# Why does shunt peaking have two preferred inductor values?

**Question**

One stage of my FinFET serial-link equaliser has a load resistor $R$ of 300 Ω and drives a total capacitance $C$ of 20 fF. I want to put an inductor $L=mR^2C$ in series with the resistor. Two values of $m$ are on my list: $m=\sqrt2-1$, for a maximally flat magnitude and 1.72 times the original bandwidth, and $m=1/\sqrt2$, for the greatest 3 dB bandwidth, 1.85 times the original. How do both follow from the circuit, and what do they mean for my stage?

**Answer**

Both values come from one rational function of frequency. The flat response follows from its behaviour at zero frequency, and the widest response follows from completing a square in the half-power condition.

## Premises and conventions

- The transistor is a linear, frequency-independent transconductance $g_m$ with infinite output resistance.
- The load is $R$ in series with an ideal inductor $L$. This branch is in parallel with $C$, which contains all capacitance at the output node.
- $R$, $C$ and $g_m$ are positive and stay fixed while $L$ is varied.
- Time dependence is $e^{j\omega t}$. The bandwidth is the frequency at which the squared gain magnitude has fallen to half its value at zero frequency.

The dimensionless variables are

$$m=\frac{L}{R^2C},\qquad x=\omega RC,\qquad u=x^2 .$$

## Step 1: the normalised gain

The small-signal current $g_mv_\text{in}$ flows through the load impedance $Z$, so the voltage gain is $-g_mZ$. Adding the admittances of the two parallel branches gives

$$Z=\left(\frac{1}{R+j\omega L}+j\omega C\right)^{-1}=\frac{R+j\omega L}{1-\omega^2LC+j\omega RC}.$$

Since $\omega L=mxR$ and $\omega^2LC=mx^2$, the gain relative to its zero-frequency value is

$$H=\frac{Z}{R}=\frac{1+jmx}{1-mx^2+jx}.$$

Its squared magnitude is the ratio of the squared magnitudes of numerator and denominator:

$$G(u)=|H|^2=\frac{1+m^2u}{(1-mu)^2+u}=\frac{1+m^2u}{1+(1-2m)u+m^2u^2}. \tag{1}$$

Without the inductor, $m=0$ and $G=1/(1+u)$. This equals $1/2$ at $u=1$, so the original bandwidth is $\omega_0=1/(RC)$. The value of $x$ at the half-power point is therefore the bandwidth extension factor.

## Step 2: the maximally flat response

"Maximally flat" means that the deviation of $G$ from 1 starts at the highest possible power of frequency. Subtracting 1 from (1) gives

$$G-1=\frac{(m^2+2m-1)u-m^2u^2}{1+(1-2m)u+m^2u^2}. \tag{2}$$

The denominator is 1 at $u=0$. The deviation therefore starts with the term in $u$, unless

$$m^2+2m-1=0 .$$

The positive root is

$$m_\text{f}=\sqrt2-1 .$$

With this choice the deviation starts as $-m_\text{f}^2u^2=-m_\text{f}^2x^4$. Its coefficient is nonzero, so no further order can be cancelled by choosing $m$.

The same value is also the boundary between responses with and without a peak. Differentiating (1) and collecting terms gives

$$\frac{dG}{du}=\frac{m^2+2m-(1+m^2u)^2}{\left[1+(1-2m)u+m^2u^2\right]^2}. \tag{3}$$

For $0<m\le m_\text{f}$ we have $m^2+2m\le1$, so the derivative is negative for every $u>0$ and the gain falls monotonically. For $m>m_\text{f}$ the derivative is positive at $u=0$, so the gain first rises above its zero-frequency value.

## Step 3: the half-power condition

Setting $G=1/2$ in (1) and multiplying out gives

$$P(u)=m^2u^2+(1-2m-2m^2)u-1=0. \tag{4}$$

For $m>0$ the product of the two roots is $-1/m^2$, which is negative. There is thus one positive root, and the bandwidth is unambiguous even when the response has a peak. Below that root $P<0$, which is equivalent to $G>1/2$; above it $G<1/2$.

For the flat response, $m_\text{f}^2=1-2m_\text{f}$, so the coefficient of $u$ in (4) is $-m_\text{f}^2$. Dividing by $m_\text{f}^2$ and using $1/m_\text{f}=\sqrt2+1$ leaves

$$u^2-u-(3+2\sqrt2)=0 .$$

The positive root gives the extension factor

$$x_\text{f}=\sqrt{\frac{1+\sqrt{13+8\sqrt2}}{2}},$$

which is 1.722.

## Step 4: the greatest bandwidth

Now regard (4) as a condition on $m$ at a given half-power point $u$. Sorting by powers of $m$ gives

$$u(u-2)m^2-2um+u-1=0 .$$

For $u>2$, completing the square turns this into

$$u(u-2)\left(m-\frac{1}{u-2}\right)^2+\frac{u^2-4u+2}{u-2}=0. \tag{5}$$

The first term cannot be negative, so the second cannot be positive. Since $u-2>0$, this requires

$$u^2-4u+2\le0 ,$$

and hence $u\le2+\sqrt2$. Half-power points with $u\le2$ satisfy this bound as well, so it holds for every $m\ge0$.

The bound is reached when the square in (5) vanishes at $u=2+\sqrt2$:

$$m_\text{w}=\frac{1}{u-2}=\frac{1}{\sqrt2},\qquad x_\text{w}=\sqrt{2+\sqrt2}.$$

These values satisfy (4), whose positive root is unique, so $u=2+\sqrt2$ is indeed the half-power point for $m_\text{w}$. The extension factor is 1.848. Because the derivation bounds all $m\ge0$, this is the global maximum, not merely a stationary point.

The zero-frequency gain magnitude $g_mR$ does not depend on $L$. The product of this gain and the angular bandwidth is therefore $g_mx/C$, with a greatest value of $g_m\sqrt{2+\sqrt2}/C$ for this network.

## Step 5: the peak that comes with the greatest bandwidth

Since $m_\text{w}>m_\text{f}$, the widest response has a peak. Write $q=\sqrt{m^2+2m}$. The numerator of (3) vanishes when $1+m^2u=q$, so

$$u_\text{p}=\frac{q-1}{m^2}.$$

At a stationary point of a quotient, the quotient equals the ratio of the derivatives of its numerator and denominator, provided the latter derivative is nonzero. Applied to (1), this gives

$$G_\text{p}=\frac{m^2}{1-2m+2m^2u_\text{p}}=\frac{m^2}{2q-1-2m}. \tag{6}$$

For $m_\text{w}=1/\sqrt2$ the peak gain is $\sqrt{G_\text{p}}$, or 1.19 times the zero-frequency gain. In decibels the peak height is $10\log_{10}G_\text{p}$, which is 1.51 dB.

Step 5 is illustrated by the relative gain $|H|$ plotted against $x=\omega RC$, with $m$ held at $0$, $m_\text{f}$ and $m_\text{w}$. The curve for $m_\text{w}$ rises to its peak and is the last to cross the half-power level, at $x$ = 1.85. The curve for $m_\text{f}$ falls without a peak and crosses only slightly earlier, at $x$ = 1.72.

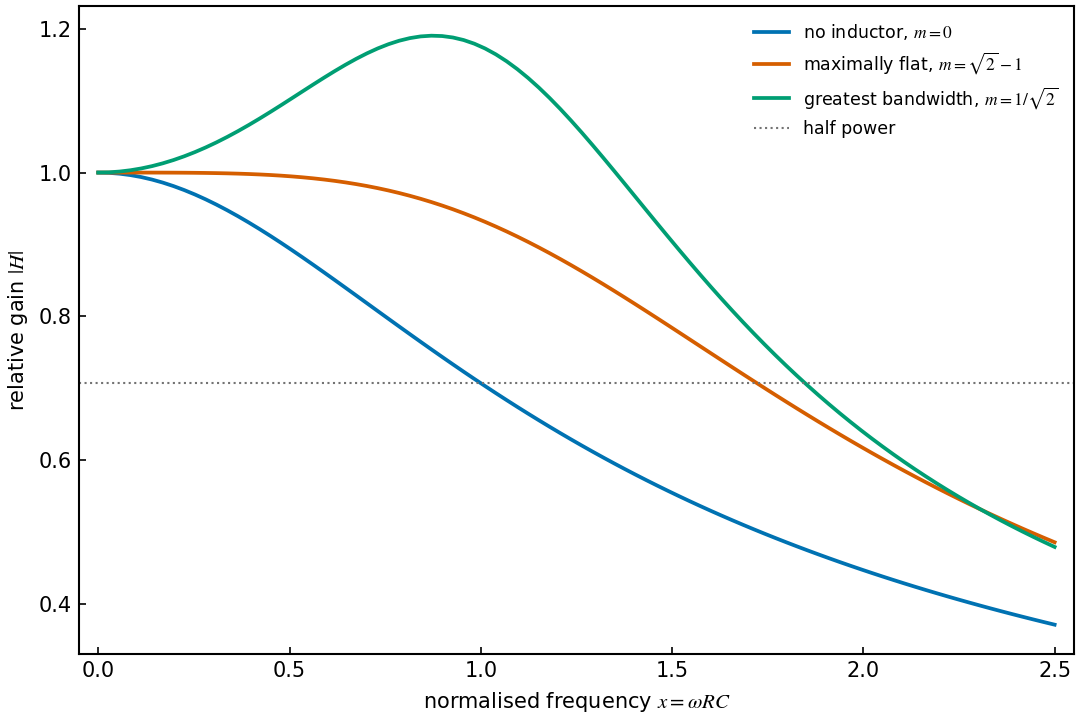

## Your equaliser stage

With $R$ = 300 Ω and $C$ = 20 fF, the time constant $RC$ is 6 ps. The inductance follows from $L=mR^2C$ and the bandwidth from $f=x/(2\pi RC)$:

| Choice | $m$ | $L$ (nH) | Bandwidth (GHz) | Extension factor | Peak (dB) |
|---|---|---:|---:|---:|---:|
| No inductor | $0$ | 0 | 26.5 | 1 | 0 |
| Maximally flat | $\sqrt2-1$ | 0.746 | 45.7 | 1.72 | 0 |
| Greatest bandwidth | $1/\sqrt2$ | 1.27 | 49.0 | 1.85 | 1.51 |

In the last case the peak lies at 23.2 GHz. Going from the flat to the widest response multiplies the inductance by 1.71 and raises the bandwidth by 7.3 percent. For this stage, the flat choice thus brings the bandwidth from 26.5 GHz to 45.7 GHz without a gain peak, while the greatest 3 dB bandwidth the network can give is 49.0 GHz.